# Ellipsoidal inclusion in an anisotropic host: solution by coordinate stretching

## Question

An ellipsoid with semi-axes $a_1,a_2,a_3$ lies in an unbounded anisotropic dielectric to which a uniform field $\mathbf E^0$ is applied.

(a) Transform the problem to one with an isotropic host.
(b) Find the field inside the ellipsoid.
(c) Specialise to a spherical void in a uniaxial host.
(d) Evaluate the field in a spherical void in a model of rutile TiO₂.

**Premises and conventions.** SI units are used, and all permittivities are relative.

1. The response is linear, local and static: $D_i=\varepsilon_0\varepsilon_{m,i}E_i$ in the host and $D_i=\varepsilon_0\varepsilon_iE_i$ in the inclusion. All $\varepsilon_{m,i}$ and $\varepsilon_i$ are real, positive and uniform in their regions.
2. The principal axes of both permittivity tensors coincide with the axes $x_1,x_2,x_3$ of the ellipsoid, whose centre is the origin.
3. There is no free charge in either medium or on the interface.
4. $\mathbf E=-\nabla\varphi$, with $\varphi$ continuous and $\varphi+\sum_iE_i^0x_i\to0$ at infinity.

No summation over repeated indices is implied.

## Solution to (a): stretching the coordinates

Since $\nabla\cdot\mathbf D=0$, the potential in the host obeys

$$\sum_i\varepsilon_{m,i}\frac{\partial^2\varphi}{\partial x_i^2}=0. \tag{1}$$

Define

$$u_i=\frac{x_i}{\sqrt{\varepsilon_{m,i}}},\qquad b_i=\frac{a_i}{\sqrt{\varepsilon_{m,i}}},\qquad \kappa_i=\frac{\varepsilon_i}{\varepsilon_{m,i}}. \tag{2}$$

Then $\partial/\partial x_i=\varepsilon_{m,i}^{-1/2}\,\partial/\partial u_i$, and (1) becomes Laplace's equation, $\sum_i\partial^2\varphi/\partial u_i^2=0$. In the inclusion the same substitution gives $\sum_i\kappa_i\,\partial^2\varphi/\partial u_i^2=0$. The surface $\sum_ix_i^2/a_i^2=1$ becomes $\sum_iu_i^2/b_i^2=1$.

The interface condition must be transformed too. The normal to the original surface is parallel to the vector with components $x_i/a_i^2$, so continuity of normal $\mathbf D$ reads

$$\sum_i\frac{x_i}{a_i^2}\,\varepsilon_{m,i}\frac{\partial\varphi_{\rm out}}{\partial x_i}=\sum_i\frac{x_i}{a_i^2}\,\varepsilon_i\frac{\partial\varphi_{\rm in}}{\partial x_i}.$$

From (2),

$$\frac{x_i}{a_i^2}\frac{\partial}{\partial x_i}=\frac{1}{\varepsilon_{m,i}}\frac{u_i}{b_i^2}\frac{\partial}{\partial u_i},$$

and therefore

$$\sum_i\frac{u_i}{b_i^2}\frac{\partial\varphi_{\rm out}}{\partial u_i}=\sum_i\kappa_i\frac{u_i}{b_i^2}\frac{\partial\varphi_{\rm in}}{\partial u_i}. \tag{3}$$

The vector with components $u_i/b_i^2$ is normal to the stretched surface. The stretched problem is thus that of an ellipsoid with semi-axes $b_i$ and permittivities $\kappa_i$ in an isotropic host of permittivity 1.

The potential keeps its value at corresponding points. The field components in stretched space are therefore

$$F_i=-\frac{\partial\varphi}{\partial u_i}=\sqrt{\varepsilon_{m,i}}\,E_i,\qquad F_i^0=\sqrt{\varepsilon_{m,i}}\,E_i^0. \tag{4}$$

## Solution to (b): field inside the ellipsoid

**Ellipsoidal coordinate.** For a point outside the stretched ellipsoid, let $\xi>0$ be the root of

$$\sum_k\frac{u_k^2}{\xi+b_k^2}=1. \tag{5}$$

The left side falls monotonically from a value above 1 at $\xi=0$ to zero as $\xi\to\infty$, so there is one such root. On the surface $\xi=0$. Write

$$G=\sum_k\frac{u_k^2}{(\xi+b_k^2)^2},\quad H=\sum_k\frac{u_k^2}{(\xi+b_k^2)^3},\quad S=\sum_k\frac1{\xi+b_k^2}.$$

Differentiating (5) with respect to $u_j$ gives

$$\frac{\partial\xi}{\partial u_j}=\frac{2u_j}{(\xi+b_j^2)G},\qquad |\nabla_u\xi|^2=\frac4G. \tag{6}$$

A second differentiation and summation over $j$ give

$$\nabla_u^2\xi=\frac{2S}{G}-\frac{4H}{G^2}-\frac2{G^2}\sum_j\frac{u_j}{\xi+b_j^2}\frac{\partial G}{\partial u_j}.$$

Since $\partial G/\partial u_j=2u_j/(\xi+b_j^2)^2-2H\,\partial\xi/\partial u_j$, the last sum equals $2H-4H=-2H$. The terms in $H$ cancel, leaving

$$\nabla_u^2\xi=\frac{2S}{G}. \tag{7}$$

**A decaying harmonic function.** Let

$$J_i(\xi)=\int_\xi^\infty\frac{ds}{(s+b_i^2)\,Q(s)},\qquad Q(s)=\sqrt{(s+b_1^2)(s+b_2^2)(s+b_3^2)}. \tag{8}$$

With (6) and (7),

$$\nabla_u^2(u_iJ_i)=\frac{4u_i}{G}\left[\frac{d^2J_i}{d\xi^2}+\left(\frac1{\xi+b_i^2}+\frac S2\right)\frac{dJ_i}{d\xi}\right].$$

From (8), $dJ_i/d\xi=-1/[(\xi+b_i^2)Q(\xi)]$. Its logarithmic derivative is $-1/(\xi+b_i^2)-S/2$, so the bracket vanishes and $u_iJ_i$ is harmonic. At large distance (5) gives $\xi\sim|\mathbf u|^2$, hence $J_i\sim\tfrac23|\mathbf u|^{-3}$, and $u_iJ_i\to0$.

**Trial solution.** Take

$$\varphi_{\rm in}=-\sum_iF_iu_i,\qquad \varphi_{\rm out}=-\sum_iF_i^0u_i+\sum_iC_iu_iJ_i(\xi), \tag{9}$$

with constants $F_i$ and $C_i$. Both field equations and the condition at infinity are satisfied. Two interface conditions remain.

*Continuity of potential.* At $\xi=0$, equating the coefficients of $u_i$ gives

$$-F_i=-F_i^0+C_iJ_i(0). \tag{10}$$

*Continuity of normal $\mathbf D$.* On the surface, (6) gives $\sum_j(u_j/b_j^2)\,\partial\xi/\partial u_j=2$. Also $dJ_i/d\xi=-1/(b_i^2b_1b_2b_3)$ there. Hence

$$\sum_j\frac{u_j}{b_j^2}\frac{\partial(u_iJ_i)}{\partial u_j}=\frac{u_i}{b_i^2}\left[J_i(0)-\frac2{b_1b_2b_3}\right],$$

and equating the coefficients of $u_i/b_i^2$ in (3) gives

$$-\kappa_iF_i=-F_i^0+C_i\left[J_i(0)-\frac2{b_1b_2b_3}\right]. \tag{11}$$

Subtracting (11) from (10) yields

$$C_i=\frac{b_1b_2b_3}{2}(\kappa_i-1)F_i.$$

Define the depolarisation factor of the **stretched** ellipsoid,

$$L_i'=\frac{b_1b_2b_3}{2}\int_0^\infty\frac{ds}{(s+b_i^2)\,Q(s)}. \tag{12}$$

Equation (10) then becomes $F_i^0=F_i[1+L_i'(\kappa_i-1)]$. By (4), $F_i$ and $F_i^0$ carry the same factor $\sqrt{\varepsilon_{m,i}}$, which cancels:

$$\boxed{E_i=\frac{E_i^0}{1+L_i'\left(\dfrac{\varepsilon_i}{\varepsilon_{m,i}}-1\right)}},\qquad L_i'\ \text{computed for semi-axes}\ \frac{a_i}{\sqrt{\varepsilon_{m,i}}}. \tag{13}$$

**Sum rule.** Because $\sum_i1/[(s+b_i^2)Q]=-2\,d(1/Q)/ds$, summing (12) gives

$$L_1'+L_2'+L_3'=\frac{b_1b_2b_3}{Q(0)}=1. \tag{14}$$

Each $L_i'$ is positive, so each lies between 0 and 1. With $\kappa_i>0$ the denominator in (13) is positive.

**Uniqueness.** Let $\psi$ be the difference of two solutions. It satisfies the same field equations and interface conditions and vanishes at infinity. Multiply $\nabla\cdot\mathbf D=0$ for $\psi$ by $\psi$ and integrate by parts over the region $|\mathbf u|<\rho$. The interface terms cancel. In the host $\psi$ is harmonic in $\mathbf u$ and vanishes at infinity, so $\psi=O(1/\rho)$ and its gradient is $O(1/\rho^2)$. The outer surface term is then $O(1/\rho)$ and tends to zero. What remains is that the integral of the permittivity-weighted sum of $(\partial\psi/\partial x_i)^2$ over all space is zero. The permittivities are positive, so $\psi$ is constant, and its limit at infinity makes it zero. Solution (9) is the solution.

## Solution to (c): spherical void in a uniaxial host

Let $x_3$ lie along the optic axis $c$. The host has permittivity $\varepsilon_c$ along $c$ and $\varepsilon_a$ perpendicular to it, with $\varepsilon_c>\varepsilon_a$. The void has radius $a$ and permittivity 1. Its stretched semi-axes are $b_1=b_2=a/\sqrt{\varepsilon_a}$ and $b_3=a/\sqrt{\varepsilon_c}$. Since $b_3<b_1$, the sphere becomes an oblate spheroid.

Put $r=\varepsilon_c/\varepsilon_a=b_1^2/b_3^2$ and $s=b_3^2t$ in (12):

$$L_c'=\frac r2\int_0^\infty\frac{dt}{(1+t)^{3/2}(t+r)}.$$

The radius has cancelled. The substitution $1+t=1/v^2$ gives, with $g=\sqrt{r-1}$,

$$L_c'=r\int_0^1\frac{v^2\,dv}{1+g^2v^2}=\frac{r}{g^3}\left(g-\arctan g\right). \tag{15}$$

By symmetry and (14),

$$L_a'=\frac{1-L_c'}2. \tag{16}$$

As $r\to1$, $\arctan g=g-g^3/3+\dots$ gives $L_c'\to1/3$, the value for a sphere in an isotropic host.

Setting $\varepsilon_i=1$ in (13) gives the void field:

$$\frac{E_c}{E_c^0}=\frac1{1-L_c'(1-1/\varepsilon_c)},\qquad \frac{E_a}{E_a^0}=\frac1{1-L_a'(1-1/\varepsilon_a)}. \tag{17}$$

## Solution to (d): numerical illustration for rutile

**Data.** The compiled static dielectric constant of rutile parallel to $c$ is $\varepsilon_c=$ 170 (Crystal data cards, temperature not stated). The perpendicular constant is an assumed model parameter, $\varepsilon_a=$ 90. The results below therefore belong to this model host. The applied field has equal components $E_a^0=E_c^0=$ 2000 V/m, so it makes an angle $\pi/4$ with $c$.

**Shape factors.** The permittivity ratio is $r=$ 1.889, so $g=$ 0.9428. Equations (15) and (16) give

$$L_c'=0.4211,\qquad L_a'=0.2894.$$

The factor along $c$ exceeds $1/3$ and the perpendicular one is below it, although the void itself is a sphere.

**Field in the void.** Equation (17) gives

| Direction | $E_i/E_i^0$ | $E_i$ (V/m) |
|---|---|---|
| parallel to $c$ | 1.720 | 3440 |
| perpendicular to $c$ | 1.401 | 2802 |

Both components are larger than the applied ones. The angle between the void field and $c$ is

$$\theta=\arctan\frac{E_a}{E_c}=39.2^\circ,$$

which is smaller than $\pi/4$. In this model the field in the spherical void is uniform, enhanced, and turned towards the $c$ axis.

The enhancement along $c$ grows and the perpendicular one weakens as the assumed $\varepsilon_a$ is lowered, while the two draw together as $\varepsilon_a$ approaches $\varepsilon_c$. The curves show the field ratios (17) for the spherical void against $\varepsilon_a$, with $\varepsilon_c=$ 170 held fixed; the vertical line marks the model value $\varepsilon_a=$ 90.

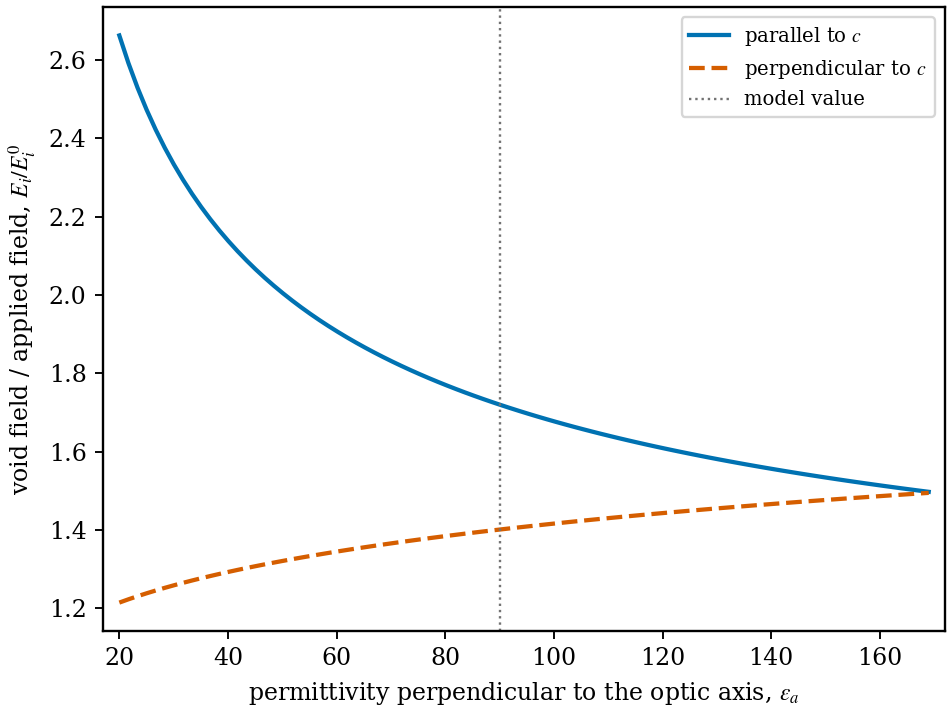

